**What is being counted.** The yield $Y$ is the number of SiCl₂ units that leave per ion. The units sit on the flat surface of a silicon half-space with areal density $N_s$, and each desorbs at the rate $f\,e^{-U/k_BT}$, where $T$ is the local surface temperature. The premises are:

- An ion releases heat $Q$ at one surface point at $t=0$.
- The heat capacity per volume $C$ and the diffusivity $D$ are constant.
- No heat leaves through the surface, and neither the product layer nor its desorption changes the heat balance.
- "Cold" means a starting temperature of zero, so $T$ is the spike's own temperature.
- $N_s$ stays fixed during one spike. The last comment but one bounds the error of this premise.

The claim to be filled in is

$$Y=K\,\frac{fN_s}{D}\left(\frac{k_BQ}{CU}\right)^{4/3},$$

with $K$ a pure number.

**The hidden length.** The combination in brackets is a volume. Write it as

$$\ell^3=\frac{k_BQ}{CU}.$$

Heat $Q$ spread evenly over the volume $\ell^3$ gives $k_BT=U$. So $\ell$ is the size of the spike when its thermal energy $k_BT$ has fallen to about the barrier. The area involved scales as $\ell^2$ and the time as $\ell^2/D$. Their product with $fN_s$ is $fN_s\ell^4/D$, and $\ell^4=(\ell^3)^{4/3}$. This is the origin of the exponent: two powers of length from area, two from diffusion time, and a third root from the heated volume.

**The smallest model: one hot cell.** Replace the temperature field by a single temperature. The heat fills a hemisphere of radius $R(t)$ evenly, and everything outside is at zero temperature. Energy conservation gives

$$T=\frac{3Q}{2\pi CR^3},\qquad \frac{U}{k_BT}=bR^3,\qquad b=\frac{2\pi}{3\ell^3}.$$

The growth law is fixed by matching the mean square distance of the heat from the impact point. A uniform hemisphere has $\tfrac35R^2$, and diffusion from a point on an insulated plane has $6Dt$. Hence $R^2=10Dt$ and $dt=R\,dR/(5D)$.

The hot disc on the surface has area $\pi R^2$, so

$$Y_1=fN_s\int_0^\infty \pi R^2e^{-bR^3}\,dt=\frac{\pi fN_s}{5D}\int_0^\infty R^3e^{-bR^3}\,dR .$$

With $x=bR^3$ the last integral is $\tfrac13\Gamma(\tfrac43)\,b^{-4/3}$. Therefore

$$Y_1=K_1\frac{fN_s}{D}\,\ell^4,\qquad K_1=\frac{\pi}{15}\,\Gamma\!\left(\tfrac43\right)\left(\frac{3}{2\pi}\right)^{4/3}=0.0698.$$

One thermal degree of freedom thus gives the stated power law without approximation inside the model.

**The general statement.** Let the temperature have the form

$$T=\frac{Q}{C(Dt)^{3/2}}\,g(\xi),\qquad \xi=\frac{r}{\sqrt{Dt}},$$

where $r$ is the distance from the impact point. With $\theta=Dt/\ell^2$ this means $U/k_BT=\theta^{3/2}/g$. On the surface $2\pi r\,dr=2\pi\ell^2\theta\,\xi\,d\xi$ at fixed time, so

$$K=\int_0^\infty 2\pi\xi\,d\xi\int_0^\infty\theta\,e^{-\theta^{3/2}/g(\xi)}\,d\theta .$$

The inner integral equals $\tfrac23\Gamma(\tfrac43)\,g^{4/3}$, which leaves

$$K=\frac{4\pi}{3}\,\Gamma\!\left(\tfrac43\right)\int_0^\infty \xi\,g(\xi)^{4/3}\,d\xi .$$

Every profile $g$ for which this integral is finite gives the same dependence on $f$, $N_s$, $D$, $Q$, $C$ and $U$. The profile affects the number $K$ alone.

The hot cell is the case $g=3/(2\pi\,10^{3/2})$ for $\xi<\sqrt{10}$ and $g=0$ outside. Its integral returns $K_1$.

**The diffusion solution.** For the insulated half-space,

$$T=\frac{2Q}{C(4\pi Dt)^{3/2}}\,e^{-r^2/4Dt}.$$

The factor 2 is needed because all the heat stays on one side of the surface; the integral of $CT$ over the half-space is then $Q$. Here $g=2(4\pi)^{-3/2}e^{-\xi^2/4}$, and $\int_0^\infty\xi e^{-\xi^2/3}d\xi=\tfrac32$ gives

$$K=\frac{2^{4/3}}{8\pi}\,\Gamma\!\left(\tfrac43\right)=0.0895.$$

The ratio of the two yields is

$$\frac{Y_1}{Y}=\frac{8\pi^2}{15}\left(\frac{3}{4\pi}\right)^{4/3}=0.780,$$

independent of all material parameters.

The hot cell desorbs faster than the diffusion solution around the peak, but more slowly both earlier and later. The figure shows the two desorption rates over the whole surface against $\theta=Dt/\ell^2$, scaled so that the area under each curve is its prefactor, $K_1$ or $K$; no material parameter has to be fixed. The early and late deficits outweigh the gain in between, which is why $Y_1$ falls below $Y$.

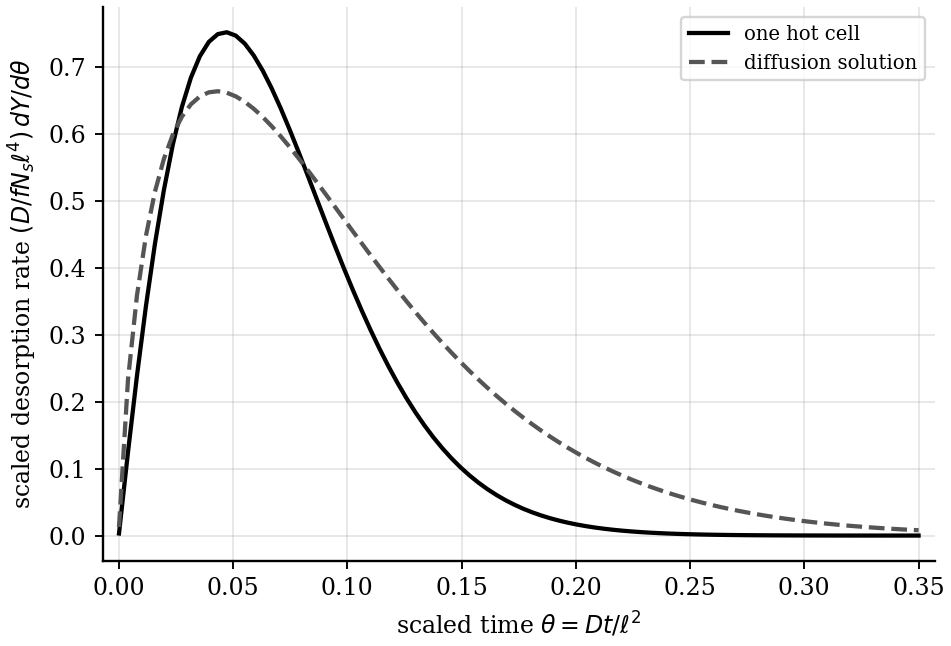

**Numbers for a chlorinated silicon model.** Take $Q=$ 100 eV. The half-space has the thermal conductivity $\kappa=$ 130 W/(m K) of silicon (compiled value, Ioffe Institute). The other parameters are assumed: $C=$ 1.7 × 10⁶ J/(m³ K), $U=$ 1 eV, $f=$ 10¹³ s⁻¹ and $N_s=$ 5 × 10¹⁴ cm⁻². The results are therefore those of the model.

They give $D=\kappa/C=$ 0.765 cm²/s and $\ell=$ 0.933 nm.

| Quantity | One hot cell | Diffusion solution |
|---|---:|---:|
| Prefactor $K$ | 0.0698 | 0.0895 |
| SiCl₂ units per ion | 0.0346 | 0.0444 |
| Yield factor when $Q$ doubles | 2.52 | 2.52 |

Each departing SiCl₂ unit carries one silicon atom, so the second row is also the number of silicon atoms removed per ion by this channel.

**Where the Arrhenius factor went.** The rate contains $e^{-U/k_BT}$, but the yield contains a power of $U$. The reason is that a point spike starts arbitrarily hot and cools through every temperature. At fixed $\xi$, put $x=U/k_BT$. The contribution to the yield is then distributed as $x^{1/3}e^{-x}\,dx$, whatever the profile. The yield-weighted mean is

$$\left\langle\frac{U}{k_BT}\right\rangle=\frac{\Gamma(7/3)}{\Gamma(4/3)}=\frac43 .$$

For the assumed barrier, $x=\tfrac43$ corresponds to $T=$ 8700 K. Raising $U$ shortens the productive time and shrinks the productive area, which produces $U^{-4/3}$.

**Holding $D$ or holding $\kappa$.** The formula shows $C^{-4/3}$ at fixed $D$. Since $D=\kappa/C$, the same yield reads

$$Y=K\,\frac{fN_s}{\kappa\,C^{1/3}}\left(\frac{k_BQ}{U}\right)^{4/3}.$$

At fixed conductivity the heat capacity enters as $C^{-1/3}$. The two exponents describe different comparisons, not different physics.

**May $N_s$ stay fixed?** In the diffusion solution the impact point is the hottest surface point at every time. The expected number of desorption events there, for a site kept filled, is

$$n_0=f\int_0^\infty e^{-U/k_BT(0,t)}\,dt=\frac{2^{2/3}\,\Gamma(5/3)}{4\pi}\,\frac{f\ell^2}{D}=0.0130.$$

If sites are not refilled during the spike, a site with expected number $n\le n_0$ loses its unit with probability $1-e^{-n}$. Because $1-e^{-n}\ge n-n^2/2\ge n(1-n_0/2)$, depletion lowers the total yield by at most the fraction $n_0/2$, here 0.649 %.

**What depletion does to the scaling.** Without refilling, $n$ at a given $r/\ell$ is $f\ell^2/D$ times a function of $r/\ell$. The yield then takes the form

$$Y=N_s\ell^2\,\Phi\!\left(\frac{f\ell^2}{D}\right).$$

For a small argument $\Phi$ is linear with slope $K$, and the law $Y\propto\ell^4\propto Q^{4/3}$ returns. Without refilling, the $4/3$ law thus follows from two conditions together: the self-similar point spike above and a small loss per site.